# The void around a trapped particle: a two-mode plate model

## Premises

Two wafers close around a particle and stay apart over a circle of radius $R$. The model rests on four premises.

1. Wafer $i$ is an isotropic, linear elastic Kirchhoff plate with thickness $h_i$, Young's modulus $E_i$, Poisson ratio $\nu_i$ and bending stiffness $D_i=E_ih_i^3/[12(1-\nu_i^2)]$. Transverse shear and stretching are left out. This is the plate regime, $H\ll h_i\ll R$.
2. The particle is rigid, acts at a point and does not indent the wafers. It holds the gap at the value $H$ at $r=0$.
3. The deflections are axisymmetric, and the pair is bonded and flat for $r\ge R$. The slopes are continuous and vanish at $r=0$ and $r=R$.
4. Opening a unit area of interface costs the reversible work $W$, with both faces counted. No gas pressure or attraction acts across the open gap.

Equilibrium is the minimum of bending energy plus interface energy, taken over the shapes of the plates and over $R$.

## Step 1: two plates become one

Let $w_1$ and $w_2$ be the deflections, each counted positive away from the interface, so that the gap is $g=w_1+w_2$. With primes for radial derivatives, define the curvature sum $\kappa_i=w_i''+w_i'/r$. The bending energy of plate $i$ is

$$U_i=\pi D_i\int_0^R\left[\kappa_i^2-2(1-\nu_i)\frac{w_i''w_i'}{r}\right]r\,dr .$$

The second term integrates to a multiple of $(w_i')^2$ taken between the two ends, where the slope is zero. It drops out.

> **Predict.** The two plates share a given gap. Do their stiffnesses add, or do they combine like springs in series?

Put $\kappa=\kappa_1+\kappa_2=g''+g'/r$ and complete the square:

$$D_1\kappa_1^2+D_2\kappa_2^2=D_s\kappa^2+\frac{(D_1\kappa_1-D_2\kappa_2)^2}{D_1+D_2},\qquad D_s=\frac{D_1D_2}{D_1+D_2}.$$

The last term is non-negative, and it vanishes for $w_1=D_2\,g/(D_1+D_2)$ and $w_2=D_1\,g/(D_1+D_2)$. The plates therefore act in series, and the softer one takes the larger share of the gap.

Now write $\rho=r/R$ and $g=Hf(\rho)$, with primes on $f$ for derivatives in $\rho$. Then $\kappa=(H/R^2)\,k(\rho)$ with $k=(\rho f')'/\rho$, and the bending energy of the pair is

$$U=\frac{\pi D_sH^2}{R^2}\,\langle k,k\rangle,\qquad \langle u,v\rangle=\int_0^1 u\,v\,\rho\,d\rho .$$

The shape enters through the single number $\langle k,k\rangle$.

## Step 2: choose the modes

The gap must satisfy $f(0)=1$, $f(1)=0$ and $f'(0)=f'(1)=0$. These conditions fix two integrals of the curvature, the second through an integration by parts:

$$\langle 1,k\rangle=\big[\rho f'\big]_0^1=0,$$

$$\langle\ln\rho,k\rangle=\big[\rho f'\ln\rho\big]_0^1-\int_0^1 f'\,d\rho=1 .$$

> **Predict.** You want the smallest $\langle k,k\rangle$ that meets these two conditions. Which functions belong in the basis?

The conditions fix the projections of $k$ on $1$ and on $\ln\rho$, so take these two functions as the modes:

$$k=a+b\ln\rho .$$

Their products are

$$\langle1,1\rangle=\tfrac12,\qquad\langle1,\ln\rho\rangle=-\tfrac14,\qquad\langle\ln\rho,\ln\rho\rangle=\tfrac14 .$$

The two conditions become

$$\frac a2-\frac b4=0,\qquad-\frac a4+\frac b4=1 .$$

Neither mode can be dropped: if one coefficient is zero, the first equation makes the other zero, and the second equation fails.

## Step 3: solve the model

The solution is $a=4$, $b=8$. Integrating $(\rho f')'=\rho k$ twice gives

$$k_0=4+8\ln\rho,\qquad f_0'=4\rho\ln\rho,\qquad f_0=1-\rho^2+2\rho^2\ln\rho .$$

Since $f_0'<0$ for $0<\rho<1$, the gap falls steadily from $H$ to zero, and the plates do not pass through each other. The two conditions also give the energy without a new integral:

$$\langle k_0,k_0\rangle=4\langle1,k_0\rangle+8\langle\ln\rho,k_0\rangle=8 .$$

Measured from the flat, fully bonded pair, the total energy is

$$G(R)=\frac{8\pi D_sH^2}{R^2}+\pi WR^2 .$$

> **Predict.** Bending favours a wide void and adhesion a narrow one. If the particle is four times as tall, by what factor does the radius grow?

The function $G$ is convex and diverges at both ends of $0<R<\infty$, so it has one minimum. Setting $dG/dR=-16\pi D_sH^2/R^3+2\pi WR$ to zero gives

$$\boxed{R=\left(\frac{8D_sH^2}{W}\right)^{1/4}}$$

The radius grows as $\sqrt H$, so the taller particle doubles it. For identical wafers $D_s=Eh^3/[24(1-\nu^2)]$, and

$$R=\left[\frac{Eh^3H^2}{3(1-\nu^2)W}\right]^{1/4}.$$

> **Predict.** Does a taller particle carry a larger force?

At the minimum the two terms of $G$ are equal, so $G_{\min}=2\pi WR^2=4\pi H\sqrt{2D_sW}$. The force on the particle is

$$P=\frac{dG_{\min}}{dH}=4\pi\sqrt{2D_sW}.$$

It is independent of $H$. The void widens so that the spring constant $16\pi D_s/R^2$ of the pair falls as $1/H$.

## Step 4: compare with the general statement

The general statement is that the boxed radius minimises the energy over all axisymmetric gaps allowed by the premises.

> **Predict.** Can a third mode lower the energy and shift the radius?

Write any allowed curvature as $k=k_0+q$. Both $k$ and $k_0$ meet the conditions of Step 2, so $\langle1,q\rangle=\langle\ln\rho,q\rangle=0$. Because $k_0$ is built from these two modes, $\langle k_0,q\rangle=0$, and

$$\langle k,k\rangle=8+\langle q,q\rangle\ge8 .$$

Every addition raises the energy at every $R$. The two-mode model therefore contains the minimising shape, and its radius is exactly the general one.

As a check, take the allowed shape $f=(1-\rho^2)^2$, which lacks the logarithm. It has $k=16\rho^2-8$ and $q=16\rho^2-12-8\ln\rho$. Then $\langle q,q\rangle=8/3$ and $\langle k,k\rangle=32/3$. Putting $32/3$ in place of $8$ in $G$ overestimates the radius by the factor $(4/3)^{1/4}$, which is 1.075.

## Step 5: numbers

Take an alumina particle of height 200 nm, far from the edge of two plasma-activated wafers of diameter 300 mm and thickness 775 µm. The particle is rigid by premise, so no property of alumina enters. The model wafers have an assumed modulus of 150 GPa and an assumed Poisson ratio of 0.25. The activation enters through an assumed work of adhesion of 0.1 J/m².

Each plate has a stiffness of 6.21 J. The void radius is 1.78 mm, which is 8900 times the particle height. The void spans 1.2 % of the wafer diameter.

> **Predict.** Both wafers are thinned before bonding. Does $R$ rise or fall, and what does $R/h$ do?

For identical wafers $R\propto h^{3/4}$, so the void shrinks while $R/h\propto h^{-1/4}$ grows. In the table $h_2$ is the thickness of the thicker plate.

| $h_1$ (µm) | $h_2$ (µm) | $D_s$ (J) | $R$ (mm) | $R/h_2$ | $P$ (N) |
|---|---|---|---|---|---|
| 775 | 775 | 3.10 | 1.78 | 2.29 | 9.90 |
| 100 | 100 | 0.00667 | 0.382 | 3.82 | 0.459 |
| 50 | 50 | 8.33 × 10⁻⁴ | 0.227 | 4.54 | 0.162 |
| 50 | 100 | 0.00148 | 0.262 | 2.62 | 0.216 |

Between the last two rows one plate becomes eight times as stiff, yet the radius grows by a factor of just 1.15. Since $D_s<D_1$ for any finite $D_2$, stiffening one plate of an identical pair cannot enlarge the void by more than $2^{1/4}$.

The thickness $h_2$ is varied in the plot of the void radius, at $H$ = 200 nm and $W$ = 0.1 J/m² and with the same elastic constants. When both plates thicken together, $R$ keeps growing as $h_2^{3/4}$. When $h_1$ stays at 50 µm, the thinner plate takes up ever more of the gap, and $R$ levels off from 0.227 mm toward 0.270 mm, its value against a rigid second plate.

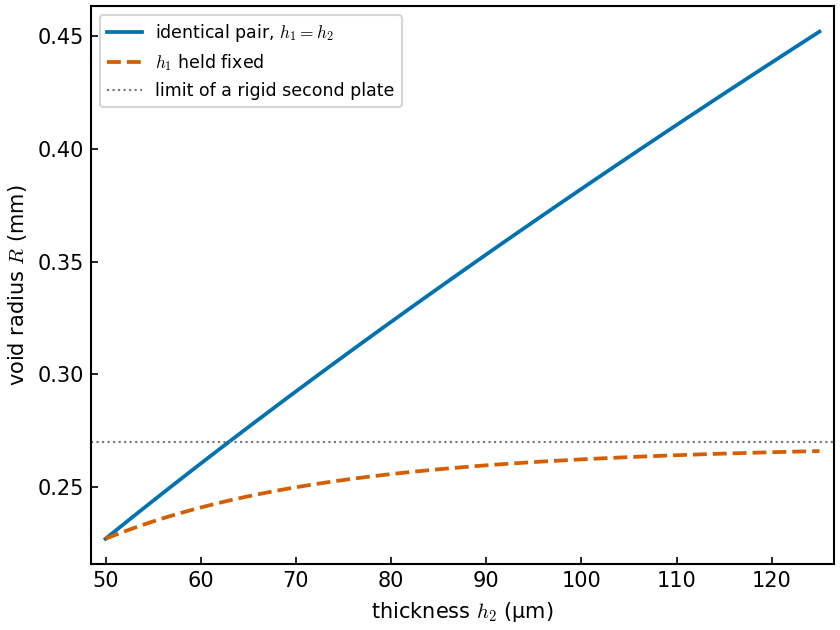

## Step 6: set the numbers against the premises

In every row $H$ is below a hundredth of either thickness, as premise 1 asks. The ratio $R/h_2$ lies between 2 and 5, so the condition $h_i\ll R$ is met weakly.

For premise 2, spread the force of the first row over the cross-section $\pi H^2/4$ of a sphere of diameter $H$. The mean stress is 2100 times the assumed modulus, which is incompatible with small strain at the contact. The unyielding contact is thus a constraint imposed on the model, and the tabulated radii belong to a central gap held at $H$. For a smaller central gap, the boxed formula gives a radius that is smaller in proportion to the square root of that gap.